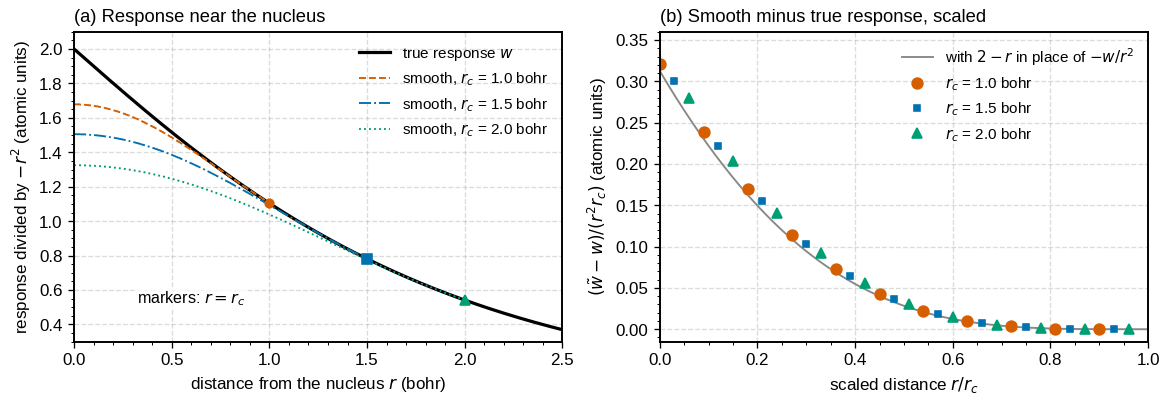

A weak static field $F$ along $z$ polarises a hydrogen atom whose nucleus is held fixed. To first order, the electron's wave function changes by

$$\psi_1=\frac{F}{\sqrt{4\pi}}\,z\,\frac{w(r)}{r^2},$$

where $r$ is the distance from the nucleus and $w$ is the radial response, known here in closed form from nonrelativistic quantum mechanics. The black curve in panel (a) shows $-w/r^2$. Its height at $r=0$ therefore tells how steeply the electron's response changes as one crosses the nucleus along the field.

The projector augmented-wave method first describes this electron by a smoother function $\tilde w$. Outside a radius $r_c$, $\tilde w$ equals $w$. Inside, $\tilde w/r^2$ is a polynomial in $r^2$ with four terms, joined to the true curve at $r_c$ in value and first three derivatives. The coloured curves show three choices of $r_c$.

Follow the electron's response inward, from the joint to the nucleus. Now repeat the journey with a smaller sphere, $r_c=0.5$ bohr, built by the same rules. **How large is the gap between the black and the smooth curve at $r=0$, compared with the gap for $r_c=1.0$ bohr?**

**A.** About the same, because the nucleus is still inside the sphere.

**B.** About one half, because the true curve has a term linear in $r$.

**C.** About one quarter, because the smooth curve contains only even powers of $r$.

**D.** About one sixteenth, because value and three derivatives are matched, which leaves a fourth-order error.

---

**Answer: B**

Start at the teal triangle in panel (a) and go inward along the dotted curve. At first it cannot be told from the black one. Then it bends away, and it reaches the left axis horizontally, near 1.33. The black curve arrives there at 2.0, still climbing. The gap is about 0.67. Now make the same journey from the orange circle, along the dashed curve, and read its gap on the left axis. The sphere's radius has been halved, and so, nearly, has the gap.

The reason lies in how the electron meets the nucleus. Close in, the attraction $-1/r$ has to be balanced by the curvature of the wave function. For a response of $p$ shape, this forces $-w/r^2$ to lose half its initial height per bohr at the start:

$$-\frac{w}{r^2}=2-r+\dots$$

The field's own driving term enters the radial equation too late, in powers of $r$, to alter this ratio. The smooth function can copy the constant 2 exactly, but it has no linear term with which to copy $-r$. It must imitate a straight slope with even powers.

That task has no length scale except $r_c$. Measure distance in units of $r_c$, and the best that the matching rules allow is always the same shape, multiplied by $r_c$. Panel (b) tests this: the gap is divided by $r_c$ and plotted against $r/r_c$, and three different spheres fall close to one curve. The grey line is the result for $2-r$ alone. Its height at the left edge can be worked out by writing $r/r_c=\sqrt{1+x}$, with $x=(r/r_c)^2-1$, and keeping the four terms that the matching fixes:

$$1+\frac{x}{2}-\frac{x^2}{8}+\frac{x^3}{16}.$$

At the nucleus $x=-1$, and the sum is $1-\frac12-\frac18-\frac1{16}=\frac5{16}$. The true value of $r/r_c$ there is zero, so the whole $\frac5{16}$ is gap. For $r_c=0.5$ bohr this predicts a gap of about 0.16, and a smooth curve that starts near 1.84.

The points lie slightly above the grey line, the teal triangles most clearly. This is the work of higher odd powers in the true response, which matter more in a larger sphere. Shrinking the sphere makes the rule of proportionality better.

**Why the other options fail**

**A.** The nucleus does stay inside, and the smooth curve still arrives there with zero slope. But the mismatch in slope now has a shorter distance over which to build up a difference in height. If A were right, the three coloured curves would meet at one point on the left axis of panel (a).

**C.** Even powers describe the smooth curve, not the gap. The gap also contains the true curve, with its linear term. Test the quarter rule on the step from $r_c=2.0$ to 1.0 bohr: $0.67/4\approx0.17$, so the dashed curve would have to start near 1.83. It starts clearly lower.

**D.** The fourth order is real, but it governs another part of the journey: how the gap opens as the electron's response is followed inward from the joint of a given sphere. This is why the points in panel (b) hug zero over the last fifth of the axis. When the sphere itself shrinks, the function being matched gets harder to copy. As a function of $s=r^2$, the linear term is $\sqrt{s}$, whose fourth derivative at the joint grows as $r_c^{-7}$. The distance in $s$ from joint to nucleus is $r_c^2$, and its fourth power is $r_c^8$. The product is $r_c$: seven of the eight powers gained by shrinking the sphere are lost to the sharpness at the nucleus.